\section*{How an alkali doublet responds to its orbit, its core and its charge}

\textbf{Student.} The question takes the $3p$ doublet of a sodium-like model atom. It asks for the sign and size of the change in the splitting when we raise $n$, raise the charge seen near the nucleus, deepen the core potential, go to the singly charged ion with the same number of electrons, or replace $p$ by $d$. I would scale everything as $Z^4/n^3$. Why is that not enough?

\textbf{Lecturer.} Because the electron sees two charges, and they enter for different reasons. We use atomic units, with lengths in bohr and energies in hartree; $\alpha$ is the fine-structure constant, and numerical splittings are quoted as wavenumbers $\Delta E/hc$. One electron with $l\ge1$ moves around an infinitely heavy nucleus and its closed shells, represented by a fixed central potential
\begin{equation}
V(r)=\begin{cases}-Z_i/r+C & \text{in an inner region},\\ -Z_o/r & \text{beyond the core radius } r_c.\end{cases}
\end{equation}
Here $C$ is a constant, and we require $V\le -Z_o/r$ everywhere. The level with $n-l-1$ radial nodes defines the quantum defect $\delta$ through
\begin{equation}
E=-\frac{Z_o^2}{2n^{*2}},\qquad n^*=n-\delta .
\label{eq:level}
\end{equation}
By the min--max principle, lowering a potential lowers its levels, so $\delta\ge0$. We assume that $\delta$ is independent of energy along a series.

The spin--orbit operator is $(\alpha^2/2r)(dV/dr)\,\mathbf l\cdot\mathbf s$. Since $\mathbf l\cdot\mathbf s$ equals $l/2$ for $j=l+\frac12$ and $-(l+1)/2$ for $j=l-\frac12$, first-order perturbation theory gives
\begin{equation}
\Delta E=E_{l+1/2}-E_{l-1/2}=\left(l+\tfrac12\right)\frac{\alpha^2}{2}\left\langle\frac1r\frac{dV}{dr}\right\rangle .
\label{eq:so}
\end{equation}

\textbf{Student.} That average needs the wave function near the nucleus, but $n^*$ belongs to the outer field. How can one fix the other?

\textbf{Lecturer.} Through the normalisation, with three more premises. First, the orbit penetrates: a single classically allowed interval runs from the inner region to the outer turning point, and the WKB form holds along it. Second, in the inner region $E-C$ may be dropped against $Z_i/r$, and this region overlaps the WKB range. Third, the average in Eq.~\eqref{eq:so} is evaluated with the inner wave and the inner force, continued to all $r$.

Write the radial function as $u/r$, with $\int u^2\,dr=1$. Its WKB form is
\begin{equation}
u=\frac{N}{\sqrt{k}}\cos\left(\int^r k\,dr'+\phi\right),\qquad
k^2=2(E-V)-\frac{(l+\frac12)^2}{r^2},
\label{eq:wkb}
\end{equation}
with a constant phase $\phi$. Let $T=2\int dr/k$ be the radial period, the integral running between the turning points. Replacing $\cos^2$ by $\frac12$ gives $N^2=4/T$. Differentiating the quantisation rule $\int k\,dr=\pi(n-l-\frac12)$ with respect to $E$ gives
\begin{equation}
T=2\pi\frac{dn}{dE}=\frac{2\pi n^{*3}}{Z_o^2}.
\label{eq:period}
\end{equation}

In the inner region the radial equation is $u''+[2Z_i/r-l(l+1)/r^2]u=0$, with the regular solution
\begin{equation}
u=A\sqrt r\,J_{2l+1}(x),\qquad x=\sqrt{8Z_ir}.
\end{equation}
At large $x$ the Bessel function has amplitude $\sqrt{2/\pi x}$, while $k\to\sqrt{2Z_i/r}$ and $x\to2rk$. The amplitude of $u$ is therefore $A/\sqrt{\pi k}$, and matching to Eq.~\eqref{eq:wkb} gives $A^2=\pi N^2=4\pi/T$. The Weber--Schafheitlin integral $\int_0^\infty J_\nu^2\,x^{-3}dx=1/[4\nu(\nu^2-1)]$, valid for $\nu>1$, then yields
\begin{equation}
\langle r^{-3}\rangle=16Z_iA^2\int_0^\infty\frac{J_{2l+1}^2(x)}{x^3}\,dx
=\frac{Z_iA^2}{2l(l+\frac12)(l+1)} .
\label{eq:r3}
\end{equation}
With $dV/dr=Z_i/r^2$, Eq.~\eqref{eq:so} becomes the Land\'e formula,
\begin{equation}
\Delta E=\frac{2\pi}{T}\,\frac{\alpha^2Z_i^2}{2l(l+1)}
=\frac{\alpha^2Z_i^2Z_o^2}{2n^{*3}\,l(l+1)} .
\label{eq:lande}
\end{equation}
It is positive, so $j=l+\frac12$ lies higher. For $Z_i=Z_o=Z$ and $\delta=0$ it reduces to your hydrogenic $Z^4/n^3$ law.

\textbf{Student.} I can substitute into that. How do I get the signs before substituting?

\textbf{Lecturer.} Read the first form. The product $\Delta E\,T$ is the relative phase that the two $j$ states gain in one radial period, and it is fixed by $Z_i$ and $l$. The splitting is this phase per visit to the nucleus times the rate of visits. For each change, ask which of the two it alters.

For the reference atom take $Z=11$, $Z_o=1$, $n=3$ and $l=1$. We assume a $p$-electron inner charge $Z_i=Z-4=7$ and a quantum defect $\delta=0.9$, so every number that follows belongs to this model. Then $n^*=2.1$ and
\begin{equation}
\Delta E_0/hc=15.5\ \mathrm{cm^{-1}} .
\end{equation}
Of the integral in Eq.~\eqref{eq:r3}, 97\% comes from within one bohr of the nucleus, while the semimajor axis of the outer orbit, $n^{*2}/Z_o$, is 4.41 bohr.

\subsection*{First change: from $3p$ to $4p$}

\textbf{Student.} The inner wave has the same shape for both levels, because you dropped the energy from its equation. So the splitting should stay the same.

\textbf{Lecturer.} The shape stays, but the amplitude falls. The higher orbit has a longer period, so the same phase is collected less often and the splitting shrinks. It should shrink by more than your hydrogenic rule says, since adding one to $n^*$ is a larger fractional step than adding one to $n$. The calculation gives
\begin{equation}
\frac{\Delta E}{\Delta E_0}=\left(\frac{2.1}{3.1}\right)^3=0.311,
\end{equation}
against $(3/4)^3=0.422$. The $4p$ splitting is 4.81 $\mathrm{cm^{-1}}$.

\textbf{Student.} Then does anything record that the inner wave is unchanged?

\textbf{Lecturer.} The difference of the quantum defects does. Give each $j$ its own defect. From Eq.~\eqref{eq:level}, $dE/dn^*=Z_o^2/n^{*3}$, and dividing Eq.~\eqref{eq:lande} by this gives, to first order,
\begin{equation}
\delta_{l-1/2}-\delta_{l+1/2}=\frac{\alpha^2Z_i^2}{2l(l+1)} .
\end{equation}
The period has cancelled. The difference is 0.000652 for $3p$, for $4p$ and for the rest of the model's $p$ series.

\subsection*{Second change: a larger inner charge}

\textbf{Student.} Now raise $Z_i$ from 7 to 8 at fixed $n^*$ and $Z_o$. The coupling goes as $Z_i/r^3$ and inner lengths go as $1/Z_i$. That is a fourth power, a factor of 1.71. Where did you lose two powers?

\textbf{Lecturer.} In the duration of the visit. Lengths go as $1/Z_i$ and speeds as $Z_i$, so the passage takes a time proportional to $Z_i^{-2}$. A coupling proportional to $Z_i^4$, acting for that time, gives a phase proportional to $Z_i^2$. In a hydrogenic ion the same charge also shortens the period, which supplies your other two powers. Here the period is held fixed, so the splitting rises as the square:
\begin{equation}
\frac{\Delta E}{\Delta E_0}=\left(\frac{8}{7}\right)^2=1.31.
\end{equation}
That gives 20.2 $\mathrm{cm^{-1}}$.

\textbf{Student.} But a stronger attraction should move the level too. You cannot just hold $n^*$ fixed.

\textbf{Lecturer.} Holding it fixed means readjusting the rest of the core to compensate. Without that readjustment $\delta$ changes as well, and because Eq.~\eqref{eq:lande} is a product we can find that factor separately.

\subsection*{Third change: a deeper core}

\textbf{Student.} Then lower the potential between the inner region and $r_c$, leaving both charges alone. An electron that crosses the core faster spends less time there. I predict a smaller splitting.

\textbf{Lecturer.} The speed in that zone enters the local factor $k^{-1/2}$ of Eq.~\eqref{eq:wkb}. The amplitude of the inner wave, however, is set by $A^2=4\pi/T$. A deeper potential lowers the level, so $\delta$ rises, $n^*$ falls and, by Eq.~\eqref{eq:period}, the period shortens. The phase per visit is unchanged and visits are more frequent, so the splitting grows. For a small change,
\begin{equation}
\frac{d(\Delta E)}{\Delta E}=\frac{3\,d\delta}{n^*}.
\end{equation}
Assume that $\delta$ rises from 0.9 to 1.0. The linear estimate is an increase of 14.3\%, and the full ratio is
\begin{equation}
\frac{\Delta E}{\Delta E_0}=\left(\frac{2.1}{2.0}\right)^3=1.158,
\end{equation}
which gives 17.9 $\mathrm{cm^{-1}}$. If a larger inner charge lowers the potential, the second and third effects therefore reinforce each other. For our two steps together the factor is 1.51.

\textbf{Student.} With $n^*=2$ and $Z_o=1$ this level has the energy of hydrogen $2p$. Should it not have the same splitting?

\textbf{Lecturer.} It has the same period, but its phase per visit is larger by $Z_i^2$. Its splitting is 49 times that of hydrogen $2p$.

\subsection*{Fourth change: the isoelectronic ion}

\textbf{Student.} Add a proton and keep the electrons, so that $Z=12$, $Z_o'=2$ and, with the same assumed screening, $Z_i'=8$. Both charges rise, but I do not know the new defect. If it falls, that works the other way, so the sign seems undecided.

\textbf{Lecturer.} We can bound the opposing effect. To cancel the two charge factors, the effective quantum number would have to reach
\begin{equation}
n^*\left(\frac{Z_i'Z_o'}{Z_iZ_o}\right)^{2/3}=3.64.
\end{equation}
This exceeds $n=3$ and would need a negative defect, which our condition $V\le-Z_o'/r$ excludes. The splitting therefore grows, and setting the new defect to zero in Eq.~\eqref{eq:lande} shows that the factor is at least 1.79. With an assumed defect of 0.7 for the ion,
\begin{equation}
\frac{\Delta E}{\Delta E_0}=\left(\frac{8}{7}\right)^2\left(\frac{2}{1}\right)^2\left(\frac{2.1}{2.3}\right)^3=3.98,
\end{equation}
or 61.5 $\mathrm{cm^{-1}}$. The largest of the three factors comes from the outer charge.

How far must $n^*$ rise to undo the gain from larger charges? The plot shows the splitting of Eq.~\eqref{eq:lande} against $n^*$ at $l=1$ for the atom ($Z_i=7$, $Z_o=1$), for the larger inner charge alone ($Z_i=8$) and for the ion ($Z_i'=8$, $Z_o'=2$), with points for the cases worked so far. All three curves fall as $1/n^{*3}$, but the ion's comes down to the reference splitting only at $n^*=3.64$, beyond the largest value, $n^*=3$, that its $3p$ level can have.

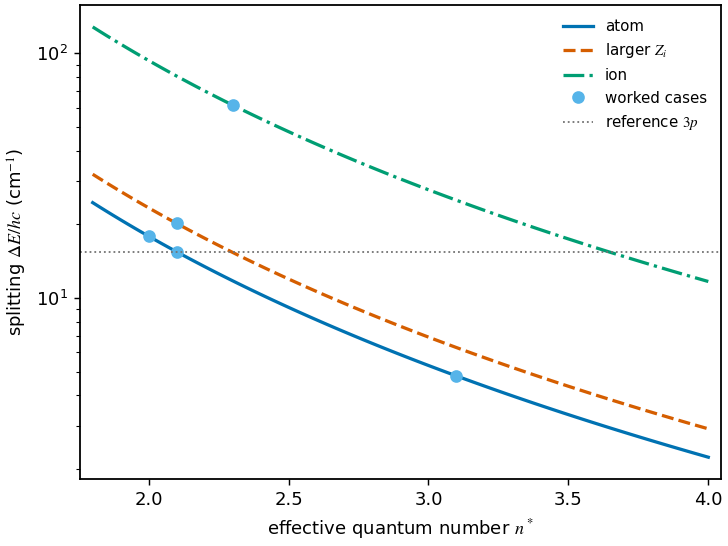

\textbf{Student.} So if I compare two levels with equal binding energy and equal inner charge, the one in the ion has the wider doublet?

\textbf{Lecturer.} No, because you have changed what is held fixed. Write $B=-E$ and eliminate $n^*=Z_o/\sqrt{2B}$ from Eq.~\eqref{eq:lande}:
\begin{equation}
\Delta E=\frac{\alpha^2Z_i^2\,(2B)^{3/2}}{2l(l+1)\,Z_o}.
\end{equation}
At fixed $B$, doubling $Z_o$ doubles the semimajor axis $Z_o/2B$ and leaves the speed scale $\sqrt{2B}$ unchanged. The period doubles and the splitting halves, from our reference value to 7.73 $\mathrm{cm^{-1}}$. At fixed $n^*$ the same doubling multiplies the splitting by four.

\subsection*{Fifth change: from $3p$ to $3d$}

\textbf{Student.} This one is direct. The product $l(l+1)$ goes from 2 to 6, so the splitting drops to a third, 5.15 $\mathrm{cm^{-1}}$.

\textbf{Lecturer.} That is the answer at fixed $Z_i$ and $n^*$ for an orbit that still penetrates, so check the first premise. Assume a core radius $r_c=1.5$ bohr. For the reference $p$ level, Eq.~\eqref{eq:wkb} gives $k^2=0.107$ at $r_c$. This is positive, so the electron reaches the core classically. But in the outer field, at any negative energy, $k^2$ is negative for
\begin{equation}
r<\frac{(l+\frac12)^2}{2Z_o},
\end{equation}
which for $l=2$ is 3.125 bohr. A forbidden zone separates the outer $d$ orbit from the core, and the premise of penetration is not met.

Take instead the limiting model in which the $d$ electron feels the outer Coulomb field alone, so that $Z_i=Z_o=1$ and $\delta=0$. The hydrogenic formula then applies. The higher $l$ and the smaller inner charge both reduce the phase per visit, and the larger $n^*$ lengthens the period. All three lower the splitting:
\begin{equation}
\frac{\Delta E}{\Delta E_0}=\frac13\left(\frac{1}{7}\right)^2\left(\frac{2.1}{3}\right)^3=0.00233.
\end{equation}
The result is 0.0361 $\mathrm{cm^{-1}}$. The loss of the inner charge is the strongest of the three reductions.

\textbf{Student.} Then each ratio is the product of a factor for the phase per visit, which goes as $Z_i^2/l(l+1)$, and a factor for the rate of visits, which goes as $Z_o^2/n^{*3}$.

\textbf{Lecturer.} Yes. Relative to the reference $3p$ doublet, the model gives:

\begin{center}
\begin{tabular}{lccc}
\hline
Change & Phase factor & Rate factor & $\Delta E/\Delta E_0$\\
\hline
$3p\to4p$ & 1 & 0.311 & 0.311\\
Larger $Z_i$ at fixed $n^*$ & 1.31 & 1 & 1.31\\
Deeper core & 1 & 1.16 & 1.16\\
Isoelectronic ion & 1.31 & 3.04 & 3.98\\
$Z_o$ doubled at fixed $B$ and $Z_i$ & 1 & $1/2$ & $1/2$\\
$3p\to3d$, outer field alone & 0.00680 & 0.343 & 0.00233\\
\hline
\end{tabular}
\end{center}